Dear colleague,

To first order, the mass resolution of a magnetic sector follows from its radius and three widths in the exit plane: the image of the entrance slit, the spread due to ion energy, and the exit slit. The six problems below build that statement and then apply it to P⁻.

The conventions are these. Ions of mass $m$, charge magnitude $q$ and non-relativistic kinetic energy $E$ move in the median plane of a uniform field $B$. The central ray is an arc of radius $r$ and angle $\phi$, with $0<\phi<\pi$. The field ends sharply at edges perpendicular to this ray, and the drift length $L$ is the same on both sides. The coordinate $x$ is the distance from the central ray, positive away from the centre of curvature, and $x'$ is the slope. I keep terms of first order in $x/r$, $x'$ and the relative changes of $m$, $E$ and $B$.

## Problem 1. From mass and energy to radius

**By what fraction does the orbit radius change when mass, energy and field change slightly?**

**Solution.** The magnetic force supplies the centripetal force, $qvB=mv^2/R$, so

$$R=\frac{mv}{qB}=\frac{\sqrt{2mE}}{qB}.$$

Taking the logarithmic differential gives

$$\delta\equiv\frac{\delta R}{r}=\frac12\left(\frac{\delta m}{m}+\frac{\delta E}{E}\right)-\frac{\delta B}{B}.$$

Mass and energy enter with the same weight, so the magnet alone cannot tell a heavier ion from a more energetic one.

## Problem 2. A ray inside the magnet

**An ion enters with offset $x_0$, slope $x_0'$ and relative radius change $\delta$. Where is it after the angle $\theta$?**

**Solution.** The path is a circle of radius $r(1+\delta)$, whose centre is displaced by a small vector $(a,b)$ from that of the central ray. To first order, its distance from the original centre is $r(1+\delta)+a\cos\theta+b\sin\theta$. Hence

$$x(\theta)=r\delta+a\cos\theta+b\sin\theta,\qquad x'(\theta)=\frac1r\frac{dx}{d\theta}.$$

The entrance values require $a=x_0-r\delta$ and $b=rx_0'$. Therefore

$$x(\theta)=x_0\cos\theta+rx_0'\sin\theta+r\delta(1-\cos\theta),$$

$$x'(\theta)=-\frac{x_0}{r}\sin\theta+x_0'\cos\theta+\delta\sin\theta.$$

## Problem 3. Focus, magnification and dispersion

**Which drift length focuses the entrance slit onto the exit slit, and where does an ion with changed mass or energy arrive?**

**Solution.** Let the ion leave the entrance slit at $x_s$ with slope $x_s'$. It reaches the magnet at $x_0=x_s+Lx_s'$, with $x_0'=x_s'$. After the magnet it drifts through $L$ again, so the exit-plane position is $y=x(\phi)+Lx'(\phi)$. Collecting terms gives

$$\begin{aligned}y={}&\left(\cos\phi-\frac Lr\sin\phi\right)x_s\\&+\left(2L\cos\phi+r\sin\phi-\frac{L^2}{r}\sin\phi\right)x_s'\\&+\left[r(1-\cos\phi)+L\sin\phi\right]\delta.\end{aligned}$$

A focus requires the coefficient of $x_s'$ to vanish. The positive root is

$$L=r\,\frac{1+\cos\phi}{\sin\phi}=r\cot\frac{\phi}{2}.$$

With this $L$, the coefficient of $x_s$ becomes $-1$: the image is inverted and has the width of the entrance slit. The coefficient of $\delta$ becomes $r(1-\cos\phi)+r(1+\cos\phi)=2r$. Inserting Problem 1,

$$y=-x_s+r\frac{\delta m}{m}+r\frac{\delta E}{E}-2r\frac{\delta B}{B}.$$

The sector angle has dropped out. The factor 2 in the dispersion cancels the factor $1/2$ from the square root in the momentum, which leaves $r$ as the coefficient for both mass and energy.

## Problem 4. The base of a recorded peak

**The entrance and exit slits have full widths $s_1$ and $s_2$. The ions fill an energy band of full width $\Delta E$ centred on $E$. You sweep the field and record the current behind the exit slit. How wide is the peak at its base?**

**Solution.** Write $g=r\Delta E/E$ for the energy spread in the exit plane, and let $u$ be the position of the beam centre relative to the exit-slit centre. An ion arrives at

$$y=u-x_s+e,\qquad |x_s|\le\frac{s_1}{2},\qquad |e|\le\frac g2,$$

and it passes if $|y|\le s_2/2$. The beam has full width $s_1+g$, so it overlaps the slit over a finite width when $|u|<(s_1+s_2+g)/2$. In units of exit-plane displacement, the full base width is

$$W=s_1+s_2+r\frac{\Delta E}{E}.$$

The widths add linearly because the base is set by the extreme rays. To see how the signal approaches zero, take $x_s$ and $e$ to be independent and uniformly distributed. At a distance $d$ inside either end of the base, with $d$ no larger than $s_1$, $s_2$ or $g$, the accepted ions fill a triangle of area $d^2/2$ in the rectangle of area $s_1g$. The transmitted fraction is

$$T=\frac{d^2}{2s_1g}.$$

It vanishes quadratically at the base edge.

## Problem 5. The resolving power

**When are two neighbouring masses separated down to the base, and what does a larger magnet gain?**

**Solution.** Two species with the same central energy and energy band give peaks of equal base width, to first order. By Problem 3 their centres are separated by $r\,\delta m/m$. The peaks just touch when this separation equals $W$. Calling that mass difference $\Delta m$,

$$\boxed{\frac{m}{\Delta m}=\frac{r}{s_1+s_2+r\,\Delta E/E}}$$

or equivalently

$$\frac{\Delta m}{m}=\frac{s_1+s_2}{r}+\frac{\Delta E}{E}.$$

The first term is the slit limit and the second is the energy limit. At fixed slits and energy band, the resolving power rises with $r$, since its derivative is $(s_1+s_2)/W^2>0$. It tends to $E/\Delta E$ as $r\to\infty$. A larger radius therefore dilutes the slits but leaves the energy term unchanged, because mass and energy dispersion grow together.

## Problem 6. P⁻ at 5 keV

**Your slits are both 20 µm wide. Take a model sector with an assumed radius of 250 mm and an assumed full energy width of 1 eV. Does it separate $^{31}$P⁻ from $^{30}$SiH⁻, if both are in the beam with the same energy band?**

**Solution.** Start with the field that keeps P⁻ on the central ray. The atomic mass of $^{31}$P is 30.973762 u, to which I add one electron mass. The field is

$$B=\frac{\sqrt{2mE}}{er},$$

which gives 0.227 T.

The three contributions to the base width are:

| Contribution | Width in the exit plane (µm) |
|---|---:|
| Entrance slit, $s_1$ | 20 |
| Exit slit, $s_2$ | 20 |
| Energy spread, $r\Delta E/E$ | 50 |
| Total, $W$ | 90 |

The resolving power is therefore

$$\frac{m}{\Delta m}=\frac rW=2778.$$

The slits alone would give 6250, and the energy spread alone would give 5000. The reciprocals of these two limits add to the reciprocal of the combined value.

You can check the linearisation in mass and energy in the limiting geometry $\phi=\pi$, where $L=0$ and an ion that starts perpendicular to the exit plane crosses it again one orbit diameter away. Let $t$ be the relative mass difference at which the bases touch. The heavy ion with the lowest energy must then land a distance $s_2$ beyond the light ion with the highest energy, with the least favourable starting points:

$$2r\left[\sqrt{(1+t)\left(1-\frac{\Delta E}{2E}\right)}-\sqrt{1+\frac{\Delta E}{2E}}\right]=s_1+s_2.$$

Solving this without expanding the square roots gives $1/t=2777.4$, compared with 2777.8 from the boxed formula.

Now consider the hydride. The atomic masses are 29.973770 u for $^{30}$Si and 1.007825 u for $^{1}$H. I take the molecular mass as their sum, leaving out the mass equivalent of chemical binding. Both ions carry one extra electron, so it cancels in the difference:

$$\delta m=m(^{30}\mathrm{Si})+m(^{1}\mathrm{H})-m(^{31}\mathrm{P}),$$

which is 0.00783 u. Base separation requires a resolving power of at least $m/\delta m=3954$. In the exit plane, the two peak centres lie 63.2 µm apart, less than the base width $W$. The model sector does not separate the pair down to the base.

The slit limit exceeds the required value, so you can keep both slits and the radius if you narrow the energy band. Solving the resolution formula for its width gives

$$\Delta E_{\max}=E\left(\frac{\delta m}{m}-\frac{s_1+s_2}{r}\right),$$

or 0.464 eV.

The energy limit also exceeds the required value, so you could instead keep the assumed energy width and enlarge the sector to

$$r_{\min}=\frac{s_1+s_2}{\delta m/m-\Delta E/E},$$

or 756 mm. Either change brings the two bases into contact; a narrower band or a larger radius than these values leaves a gap between them.

The resolving power $m/\Delta m$ is plotted against the sector radius $r$, with both slits held at 20 µm and the energy width at 1 eV for ions of 5 keV. At small radius the combined curve runs close to the slit limit; at large radius it bends towards the energy limit. It reaches the value needed for P⁻ and SiH⁻ at 756 mm.

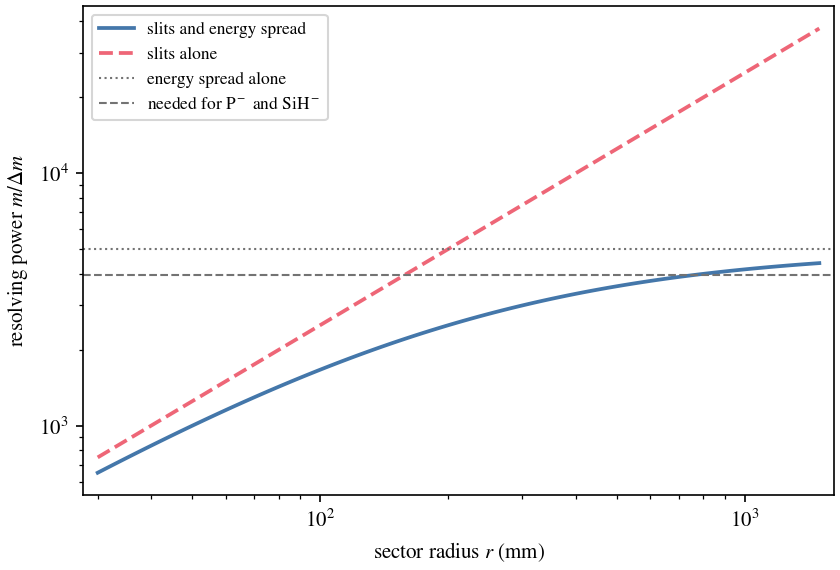

